# Thermomechanical rate noise and angle random walk

## Problem

A silicon vibratory gyroscope is held at $T$ = 77 K, where its sense mode has the quality factor $Q$ = 500000. Treat it as one proof mass with two orthogonal modes: a drive mode along $x$ and a sense mode along $y$. The parameters below are assumed, so the numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| Effective mass of each mode, $m$ | 10⁻⁸ kg |
| Drive frequency, $\omega/2\pi$ | 20000 Hz |
| Drive amplitude, $X$ | 5 µm |
| Mode split $\Delta/2\pi$, matched case | 0 Hz |
| Mode split $\Delta/2\pi$, split case | 10 Hz |

Here $\Delta=\omega_y-\omega$, and $\omega_y$ is the natural angular frequency of the sense mode.

1. Find the spectral density of the Brownian force on the sense mode.
2. Find the low-frequency noise density of the rate output in the matched and split cases.
3. Find the angle random walk coefficient and the rms angle error after 3600 s.
4. Find how the ring-down of the sense mode changes the angle error after 60 s and after 3600 s.

## Premises and conventions

The drive motion is held at $x=X\sin\omega t$. The chip turns about $z$ at a constant rate $\Omega$, and terms of order $\Omega^2$ are dropped. The angular gain is 1, so the Coriolis force along $y$ is $-2m\Omega\dot x$. The modes have no other coupling. The sense mode is linear and obeys

$$m\ddot y+b\dot y+m\omega_y^2\,y=-2m\Omega\,\omega X\cos\omega t+F(t),\qquad b=\frac{m\omega_y}{Q}. \tag{1}$$

The random force $F$ is white, has zero mean, and comes from the same thermal bath as the damping $b$. The sense mode runs without feedback and has reached its steady state. The readout adds neither noise nor force.

Spectral densities are **one-sided and per hertz**, written as functions of the angular frequency $\nu$. A stationary noise with autocovariance $R(u)$ at time lag $u$ has

$$S(\nu)=4\int_0^\infty R(u)\cos\nu u\,du,\qquad R(0)=\int_0^\infty S(\nu)\,\frac{d\nu}{2\pi}. \tag{2}$$

The radian counts as a pure number.

## Solution

### 1. Brownian force

For a force proportional to $e^{i\nu t}$, Eq. (1) gives the displacement per unit force

$$\chi(\nu)=\frac{1}{m(\omega_y^2-\nu^2)+ib\nu}.$$

A white force of density $S_F$ therefore produces displacement noise of density $S_y=S_F|\chi|^2$, with variance

$$\langle y^2\rangle=S_F\int_0^\infty|\chi(\nu)|^2\,\frac{d\nu}{2\pi}=\frac{S_F}{4bm\omega_y^2}.$$

Since $k_BT/\hbar\omega$ = 8.0 × 10⁷ is much greater than 1, classical equipartition applies: $\langle y^2\rangle=k_BT/m\omega_y^2$. Equating the two variances gives

$$S_F=4k_BTb=\frac{4k_BT\,m\omega_y}{Q}. \tag{3}$$

In the matched case $\omega_y=\omega$ = 1.26 × 10⁵ rad/s and $b$ = 2.51 × 10⁻⁹ kg/s. With $k_BT$ = 1.06 × 10⁻²¹ J, the force density is $S_F$ = **1.07 × 10⁻²⁹ N²/Hz**.

### 2. Rate noise

**Signal.** The steady response to the Coriolis term in Eq. (1) is

$$y=-G\,\Omega\cos(\omega t+\varphi),\qquad G=2m\omega X\,|\chi(\omega)|,\qquad \varphi=\arg\chi(\omega).$$

The scale factor $G$ is the sense amplitude per unit rate. The readout multiplies $y$ by $-2\cos(\omega t+\varphi)/G$ and applies a low-pass filter. We take a filter that removes the terms near $2\omega$ and passes the slow terms, including those near $|\Delta|$, unchanged. Without noise, the output equals $\Omega$.

**Noise.** Let $R_y(u)$ be the autocovariance of the thermal displacement. Averaged over a drive period, the product $4\cos(\omega t+\varphi)\cos(\omega t+\omega u+\varphi)$ equals $2\cos\omega u$. The rate error $\delta\Omega$ thus has the autocovariance

$$C(u)=\text{slow part of }\ \frac{2R_y(u)\cos\omega u}{G^2}. \tag{4}$$

Insert this in Eq. (2) and use $2\cos\omega u\cos\nu u=\cos(\omega+\nu)u+\cos(\omega-\nu)u$. Within the filter's passband,

$$S_\Omega(\nu)=\frac{S_F}{G^2}\left[|\chi(\omega+\nu)|^2+|\chi(\omega-\nu)|^2\right].$$

The two terms are the noise sidebands above and below the drive frequency, which both land at the output frequency $\nu$. As $\nu\to0$ they become equal, and $|\chi(\omega)|^2$ cancels against the same factor in $G^2$:

$$S\equiv S_\Omega(0)=\frac{2S_F}{(2m\omega X)^2}=\frac{2k_BT\,\omega_y}{mQ\,\omega^2X^2}. \tag{5}$$

For near-equal mode frequencies, $|\Delta|\ll\omega$, this becomes

$$\boxed{S=\frac{2k_BT}{mQ\,\omega X^2}} \tag{6}$$

The split has dropped out because the Coriolis force and the Brownian force at the drive frequency pass through the same mechanical response.

**Numbers.** The Coriolis force amplitude per unit rate is $2m\omega X$ = 1.26 × 10⁻⁸ N s. In the matched case, Eq. (5) gives

$S$ = 2 × (1.07 × 10⁻²⁹ N²/Hz) / (1.26 × 10⁻⁸ N s)² = **1.35 × 10⁻¹³ (rad/s)²/Hz**.

Its square root is 3.68 × 10⁻⁷ (rad/s)/√Hz, or 0.0759 (°/h)/√Hz. Evaluating $\chi$ separately for each case gives:

| Quantity | Matched | Split |
|---|---|---|
| Scale factor $G$, in m/(rad/s) | 3.98 × 10⁻⁵ | 7.96 × 10⁻⁸ |
| Demodulated displacement noise $2S_y(\omega)$, in m²/Hz | 2.14 × 10⁻²² | 8.57 × 10⁻²⁸ |
| Rate noise $S=2S_y(\omega)/G^2$, in (rad/s)²/Hz | 1.354 × 10⁻¹³ | 1.354 × 10⁻¹³ |

The split reduces the scale factor by a factor of 500. It changes $S$ by the factor $\omega_y/\omega$ = 1.0005 contained in Eq. (5).

### 3. Angle random walk

The angle is the time integral of the rate output, so its error is $\delta\theta(t)=\int_0^t\delta\Omega\,dt'$. Its variance is

$$\sigma_\theta^2(t)=\int_0^t\!\!\int_0^t C(t'-t'')\,dt'\,dt''=2\int_0^t(t-u)\,C(u)\,du. \tag{7}$$

When $t$ is much longer than the decay time of $C$, the leading term is $2t\int_0^\infty C\,du$. By Eq. (2), $\int_0^\infty C\,du=S/4$. Hence

$$\boxed{\sigma_\theta^2=\frac{S\,t}{2}=N^2t,\qquad N=\sqrt{\frac{k_BT}{mQ\,\omega X^2}}} \tag{8}$$

The constant $N$ is the angle random walk coefficient. The unit of $S$ is (rad/s)²/Hz = rad²/s, so $N$ is in rad/√s.

Here $N^2$ = 6.77 × 10⁻¹⁴ rad²/s, which gives $N$ = 2.60 × 10⁻⁷ rad/√s = **8.94 × 10⁻⁴ °/√h**. After 3600 s the rms angle error is

$\sigma_\theta$ = [(6.77 × 10⁻¹⁴ rad²/s) × (3600 s)]^(1/2) = **1.56 × 10⁻⁵ rad**.

Introduce the drive energy $E=\tfrac12m\omega^2X^2$ = 1.97 × 10⁻⁹ J and the amplitude ring-down time $\tau=2m/b\simeq2Q/\omega$ = 7.96 s. Equation (8) then reads

$$N^2=\frac{k_BT}{E\,\tau}.$$

In each ring-down time the angle variance grows by the ratio of thermal energy to drive energy. At fixed $m$, $\omega$ and $X$, the coefficient $N$ scales as $\sqrt{T/Q}$.

### 4. Finite integration time

For $u>0$, $R_y(u)$ obeys Eq. (1) with zero right-hand side, because the white force is uncorrelated with earlier displacements. It starts from the equipartition value with zero slope. For $Q\gg1$,

$$R_y(u)=\frac{k_BT}{m\omega_y^2}\,e^{-|u|/\tau}\cos\omega_yu.$$

To leading order in $\Delta/\omega$, the scale factor is $G=X\tau/\sqrt{1+\Delta^2\tau^2}$, and Eq. (6) can be written $S=4k_BT/(m\omega^2X^2\tau)$. The slow part of $2\cos\omega_yu\cos\omega u$ is $\cos\Delta u$, so Eq. (4) becomes

$$C(u)=\frac{S\,(1+\Delta^2\tau^2)}{4\tau}\,e^{-|u|/\tau}\cos\Delta u.$$

Define $\lambda=1/\tau+i\Delta$, so that $C(u)=\tfrac14S\tau|\lambda|^2\,\mathrm{Re}\,e^{-\lambda u}$ for $u\ge0$. With

$$\int_0^t(t-u)\,e^{-\lambda u}\,du=\frac{t}{\lambda}-\frac{1-e^{-\lambda t}}{\lambda^2},$$

Eq. (7) gives

$$\sigma_\theta^2(t)=\frac S2\left\{t-\tau\,\mathrm{Re}\left[\frac{\lambda^*}{\lambda}\left(1-e^{-\lambda t}\right)\right]\right\}. \tag{9}$$

Once the exponential has decayed,

$$\sigma_\theta^2(t)=\frac S2\left[t+\tau\,\frac{\Delta^2\tau^2-1}{\Delta^2\tau^2+1}\right].$$

The split changes the constant offset and leaves the slope $S/2$ unchanged. The bracket is $t-\tau$ for matched modes and tends to $t+\tau$ for $|\Delta|\tau\gg1$. The split case has $\Delta\tau$ = 500. The rms angle errors are:

| Time $t$ | Random walk, Eq. (8) | Matched, Eq. (9) | Split, Eq. (9) |
|---|---|---|---|
| 60 s | 2.015 × 10⁻⁶ rad | 1.877 × 10⁻⁶ rad | 2.145 × 10⁻⁶ rad |
| 3600 s | 1.561 × 10⁻⁵ rad | 1.559 × 10⁻⁵ rad | 1.563 × 10⁻⁵ rad |

Because $|\lambda^*/\lambda|=1$ and $|1-e^{-\lambda t}|\le2$, Eq. (9) differs from $St/2$ by a fraction of at most $2\tau/t$, which is 0.44 % at 3600 s. Under the stated premises, with $Q\gg1$ and $|\Delta|\ll\omega$, the angle variance therefore follows $St/2$ independently of the split for $t\gg\tau$.

The rms angle error from Eq. (9) is plotted against time at $T$ = 77 K and $Q$ = 500000, for matched modes and for a split of 0.1 Hz ($\Delta\tau$ = 5), chosen smaller than in the problem so that the beat at $\Delta$ can be resolved. Both curves start out proportional to $t$. Beyond the ring-down time $\tau$ = 7.96 s they approach the same random walk $N\sqrt t$, the matched curve from below and the split curve from above.

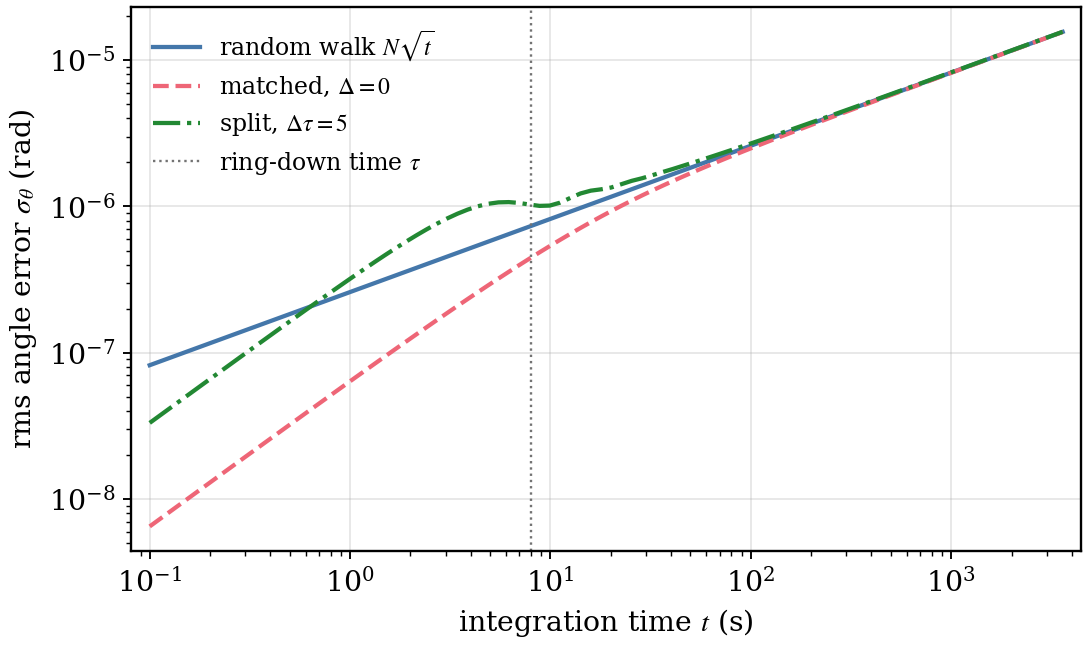

